\section*{Register overhead in the Leiserson--Saxe retiming condition}

\subsection*{Statement}

A synchronous circuit is a finite directed graph. Each vertex $v$ is a combinational block with a fixed delay $d(v)\ge 0$, and each edge $u\to v$ carries $w(u,v)\ge 0$ registers. A retiming assigns an integer $r(v)$ to every vertex and changes the register counts to
\begin{equation}
w_r(u,v)=w(u,v)+r(v)-r(u). \label{eq:retime}
\end{equation}
It is legal if no count becomes negative. Let $W(u,v)$ be the least number of registers on any path from $u$ to $v$, and let $D(u,v)$ be the largest delay among the paths that attain $W(u,v)$, both end blocks included.

\textbf{Ideal registers.} If registers take no time, the circuit can be retimed to a clock period of at most $c$ if and only if integers $r$ exist with
\begin{equation}
r(u)-r(v)\le w(u,v)\quad\mbox{on every edge,} \label{eq:legal}
\end{equation}
\begin{equation}
r(u)-r(v)\le W(u,v)-1\quad\mbox{whenever } D(u,v)>c . \label{eq:ideal}
\end{equation}

\textbf{Registers that take time.} Let every register need a time $t_q$ from the clock edge to a settled output, and a settled input for a time $t_s$ before the next edge. With $\tau=t_q+t_s$, condition (\ref{eq:legal}) stays as it is and (\ref{eq:ideal}) becomes
\begin{equation}
r(u)-r(v)\le W(u,v)-1\quad\mbox{whenever } D(u,v)>c-\tau . \label{eq:real}
\end{equation}
The least period that retiming can reach moves from $c_0$ to
\begin{equation}
c_\tau=c_0+\tau , \label{eq:shift}
\end{equation}
and the same retimings attain it. The correction is linear in $\tau$, with no higher terms in this model.

\textbf{Size in a direct-form filter.} Take a finite-impulse-response filter with 8 taps and these assumed model delays: 0.9 ns for a multiplier, 0.3 ns for an adder, $t_q=$ 0.05 ns and $t_s=$ 0.03 ns. Retiming reaches 1.20 ns with ideal registers and 1.28 ns with the overhead. The correction is 0.0800 ns, or 6.67\,\% of the ideal period.

\subsection*{Premises}

\begin{itemize}
\item Every directed cycle contains at least one register.
\item Every vertex has at least one incoming and one outgoing edge. The surroundings of the circuit form a vertex of their own, the host $h$, with $d(h)=0$.
\item A single vertex counts as a path, so $W(v,v)=0$ and $D(v,v)=d(v)$. Conditions (\ref{eq:ideal}) and (\ref{eq:real}) run over all ordered pairs joined by a path, including $u=v$.
\item All registers see the clock edge at the same instant, and their hold times are met.
\item The values $d(v)$, $t_q$ and $t_s$ do not depend on $r$.
\end{itemize}

The maximum in the definition of $D$ exists. A path that attains $W(u,v)$ contains no cycle, because removing the cycle would remove at least one register. A finite graph has finitely many paths without cycles.

\subsection*{Proof, and the place where the assumption enters}

\textbf{Step 1: paths.} Add (\ref{eq:retime}) along a path $p$ from $u$ to $v$. The contributions of the inner vertices cancel, which leaves
\begin{equation}
w_r(p)=w(p)+r(v)-r(u). \label{eq:path}
\end{equation}
The change is the same for all paths from $u$ to $v$. The paths with the fewest registers therefore remain the same paths, and
\begin{equation}
W_r(u,v)=W(u,v)+r(v)-r(u),\qquad D_r(u,v)=D(u,v). \label{eq:WD}
\end{equation}
On a closed path the two $r$ terms cancel, so retiming preserves the register count of every cycle.

\textbf{Step 2: the longest register-free path.} For a legal retiming define
\begin{equation}
\Phi_r=\max\{\,d(p): w_r(p)=0\,\}, \label{eq:phi}
\end{equation}
where $d(p)$ is the sum of the block delays on $p$. If $p$ runs from $u$ to $v$ without a register, then $W_r(u,v)=0$ and $d(p)\le D(u,v)$. Conversely, if $W_r(u,v)=0$, then $D(u,v)$ is the delay of some register-free path. Hence
\begin{equation}
\Phi_r=\max\{\,D(u,v): W_r(u,v)=0\,\}. \label{eq:phiD}
\end{equation}

\textbf{Step 3: time between clock edges.} This is where the registers' own timing enters. A register launches a word at time $0$, and its output is settled at $t_q$. The blocks on the path $p$ to the next register add $d(p)$. The result has to be settled at $c-t_s$, so
\begin{equation}
t_q+d(p)+t_s\le c . \label{eq:transfer}
\end{equation}
Any register-free path can be extended at both ends until it meets edges with registers: each vertex has an incoming and an outgoing edge, and no register-free cycle can trap the extension. Since delays are not negative, extending the path does not shorten it. The strictest form of (\ref{eq:transfer}) is therefore
\begin{equation}
\Phi_r+\tau\le c . \label{eq:period}
\end{equation}
It also covers two registers in a row on one edge, which require $\tau\le c$, because $\Phi_r\ge 0$.

The ideal theorem sets $\tau=0$ at this point and reads (\ref{eq:period}) as $\Phi_r\le c$. Steps 1 and 2 make no use of that choice.

\textbf{Step 4: back to inequalities.} By (\ref{eq:phiD}), condition (\ref{eq:period}) holds if and only if no pair has both $W_r(u,v)=0$ and $D(u,v)>c-\tau$. Register counts are integers and, for a legal retiming, not negative. The requirement is thus $W_r(u,v)\ge 1$ whenever $D(u,v)>c-\tau$. Inserting (\ref{eq:WD}) gives (\ref{eq:real}), and $\tau=0$ gives (\ref{eq:ideal}). Condition (\ref{eq:legal}) is $w_r\ge 0$ written with (\ref{eq:retime}). Each step is an equivalence, which proves both directions.

\textbf{Step 5: the least period.} The least period for a given $r$ is $\Phi_r+\tau$, and $\Phi_r$ does not contain $\tau$. Minimising over the legal retimings gives
\begin{equation}
c_\tau=\min_r(\Phi_r+\tau)=\min_r\Phi_r+\tau=c_0+\tau ,
\end{equation}
which is (\ref{eq:shift}). A retiming that minimises one side minimises the other.

\subsection*{Consequences}

\textbf{A band of wrong answers.} For a target period with $c_0\le c<c_0+\tau$, the ideal test reports success although no retiming meets the timing. The additional constraints in (\ref{eq:real}) belong to the pairs with $c-\tau<D(u,v)\le c$.

\textbf{A smaller speed-up.} Let the circuit have the ideal period $\Phi$ before retiming and $c_0>0$ after it, with $S_0=\Phi/c_0$. With overhead the ratio of the periods is
\begin{equation}
S=\frac{\Phi+\tau}{c_0+\tau}=1+\frac{S_0-1}{1+\tau/c_0}. \label{eq:S}
\end{equation}
To first order in $\tau/c_0$ this is
\begin{equation}
S\simeq S_0-(S_0-1)\frac{\tau}{c_0}. \label{eq:Slin}
\end{equation}
The period shifts by the same amount before and after retiming, but the shorter period feels it more.

\textbf{A floor under every cycle.} Let a cycle $C$ have total delay $d_C$ and $w_C$ registers. Its registers divide it into $w_C$ segments whose delays add up to $d_C$, so at least one segment has a delay of $d_C/w_C$ or more. Together with (\ref{eq:transfer}) this gives
\begin{equation}
c\ge \frac{d_C}{w_C}+\tau . \label{eq:cycle}
\end{equation}
More registers on the cycle reduce the first term and leave the second unchanged.

\textbf{Unequal registers.} Suppose the overhead of a transfer depends on its two registers and lies between $\tau_1$ and $\tau_2\ge\tau_1$. For each $r$ the least period then lies between $\Phi_r+\tau_1$ and $\Phi_r+\tau_2$, so the optimum lies between $c_0+\tau_1$ and $c_0+\tau_2$. A retiming with $\Phi_r>c_0+\tau_2-\tau_1$ cannot be optimal, because its period exceeds $c_0+\tau_2$.

\subsection*{The direct-form filter}

\textbf{Graph.} A filter with $N\ge 2$ taps and fixed coefficients $b_k$ forms
\begin{equation}
y_n=\sum_{k=0}^{N-1} b_k\,x_{n-k}.
\end{equation}
In direct form the input passes down a line of registers, and multiplier $M_k$ taps the line. One register stands in front of the first tap, which delays the output by one sample. The adders $A_{N-2},\dots,A_0$ form a chain that ends at the output. The edges are
\begin{equation}
\begin{array}{ll}
h\to M_k & \mbox{with } k+1 \mbox{ registers},\quad 0\le k\le N-1,\\
M_k\to A_k & \mbox{with } 0,\quad 0\le k\le N-2,\\
M_{N-1}\to A_{N-2} & \mbox{with } 0,\\
A_{k+1}\to A_k & \mbox{with } 0,\quad 0\le k\le N-3,\\
A_0\to h & \mbox{with } 0 .
\end{array}
\end{equation}
The branches from $h$ share the registers of the line, since these hold the same words. Multipliers have delay $t_M$ and adders $t_A$.

\textbf{Before retiming.} The word from $M_{N-1}$ passes all $N-1$ adders, and no multiplier output passes more. All edges out of $h$ carry registers, so the path ends there. The period is
\begin{equation}
c_{\mathrm{dir}}=t_M+(N-1)\,t_A+\tau . \label{eq:dir}
\end{equation}

\textbf{After retiming.} Choose
\begin{equation}
r(h)=0,\qquad r(M_k)=-k,\qquad r(A_k)=-k . \label{eq:r}
\end{equation}
By (\ref{eq:retime}), every edge $h\to M_k$ now carries one register, and so does every edge $A_{k+1}\to A_k$. The edge $M_{N-1}\to A_{N-2}$ carries $-(N-2)+(N-1)=1$ register. The edges $M_k\to A_k$ and $A_0\to h$ carry none. The longest register-free path is one multiplier followed by one adder, so
\begin{equation}
c_{\mathrm{ret}}=t_M+t_A+\tau . \label{eq:ret}
\end{equation}
This is the transposed form of the filter, with the registers between the adders.

\textbf{No retiming does better.} Suppose $c-\tau<t_M+t_A$. The path $M_0\to A_0$ gives $W(M_0,A_0)=0$ and $D(M_0,A_0)=t_M+t_A$. The path $A_0\to h\to M_0$ gives $W(A_0,M_0)=1$ and $D(A_0,M_0)=t_A+t_M$. Condition (\ref{eq:real}) then demands
\begin{equation}
r(M_0)-r(A_0)\le -1,\qquad r(A_0)-r(M_0)\le 0 .
\end{equation}
The sum of the two reads $0\le -1$, so no such $r$ exists.

\textbf{One more register.} Retiming cannot add a register to the cycle $h\to M_0\to A_0\to h$. A designer who accepts one more sample of latency can place a register on $A_0\to h$ and then retime with
\begin{equation}
r(h)=0,\qquad r(M_k)=-k,\qquad r(A_k)=1-k .
\end{equation}
Now $h\to M_k$, $M_k\to A_k$ and $A_{k+1}\to A_k$ carry one register each, $M_{N-1}\to A_{N-2}$ carries two, and $A_0\to h$ carries none. Each register-free path contains at most one block of nonzero delay, so
\begin{equation}
c_{\mathrm{pipe}}=\max(t_M,t_A)+\tau . \label{eq:pipe}
\end{equation}
This is again the optimum: for a smaller $c$, condition (\ref{eq:real}) with $u=v$ at the slowest block reads $0\le -1$.

\subsection*{Numbers for the model filter}

With the assumed delays given in the statement, (\ref{eq:dir}), (\ref{eq:ret}) and (\ref{eq:pipe}) yield the following periods. The last column divides $\tau$ by the ideal period.

\begin{center}
\begin{tabular}{lccc}
\hline
Form & Ideal (ns) & With overhead (ns) & Correction (\%)\\
\hline
Direct & 3 & 3.08 & 2.67\\
Retimed & 1.20 & 1.28 & 6.67\\
Retimed, one more register & 0.900 & 0.980 & 8.89\\
\hline
\end{tabular}
\end{center}

Retiming the direct form speeds it up by a factor of 2.50 with ideal registers. The first-order formula (\ref{eq:Slin}) lowers this to 2.400, and the full expression (\ref{eq:S}) gives 2.406.

The first-order speed-up (\ref{eq:Slin}) is compared with the full expression (\ref{eq:S}) as the overhead $\tau$ varies, with 8 taps, $t_M=$ 0.9 ns and $t_A=$ 0.3 ns held fixed. The two nearly coincide at the model filter's overhead of 0.0800 ns, but the straight line falls further and further below the full curve. At $\tau=c_0=$ 1.20 ns it predicts no speed-up at all, while the full expression still gives a factor of 1.75.

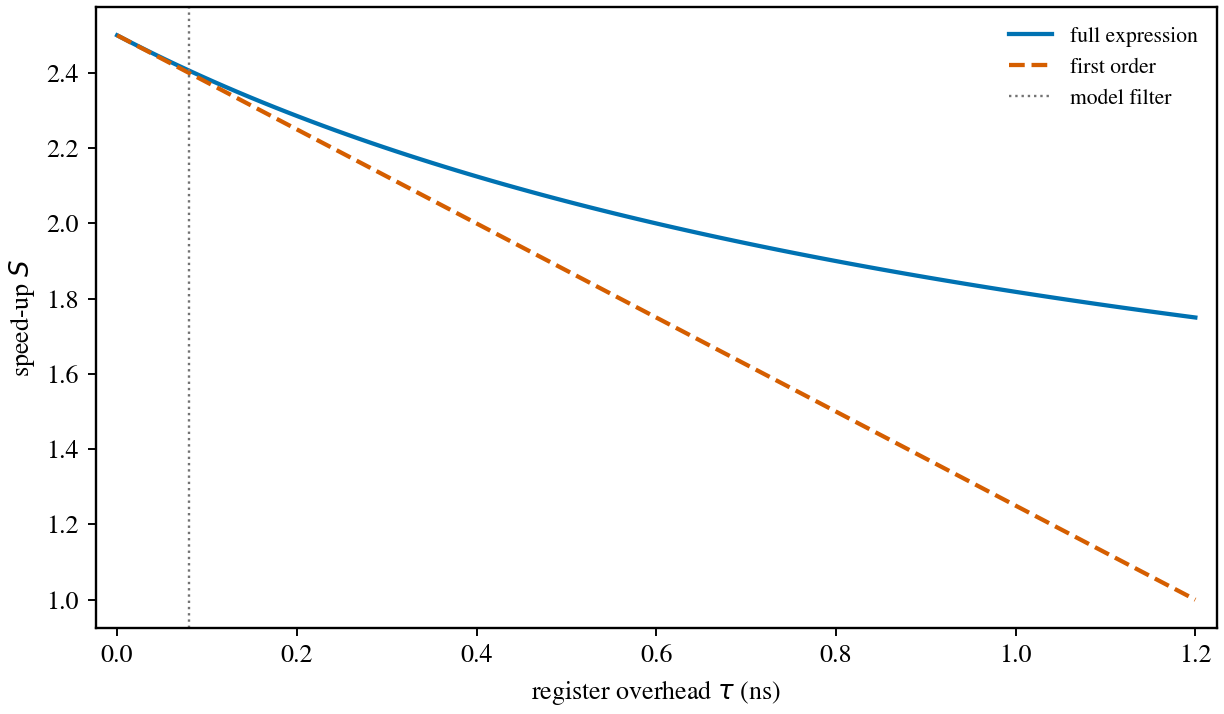

Let the required period be 1.25 ns. The ideal condition accepts it, because $t_M+t_A$ is 1.20 ns. The corrected condition rejects it: blocks on a register-free path may use at most $c-\tau=$ 1.17 ns, and the retimed filter exceeds this by 0.0300 ns. The required period thus lies in the band of wrong answers.

The version with one more register meets the requirement with 0.270 ns to spare. Its cycle through $h$, $M_0$ and $A_0$ has two registers, for which (\ref{eq:cycle}) gives a floor of 0.680 ns. The attained period of 0.980 ns lies above that floor because the multiplier is one indivisible block.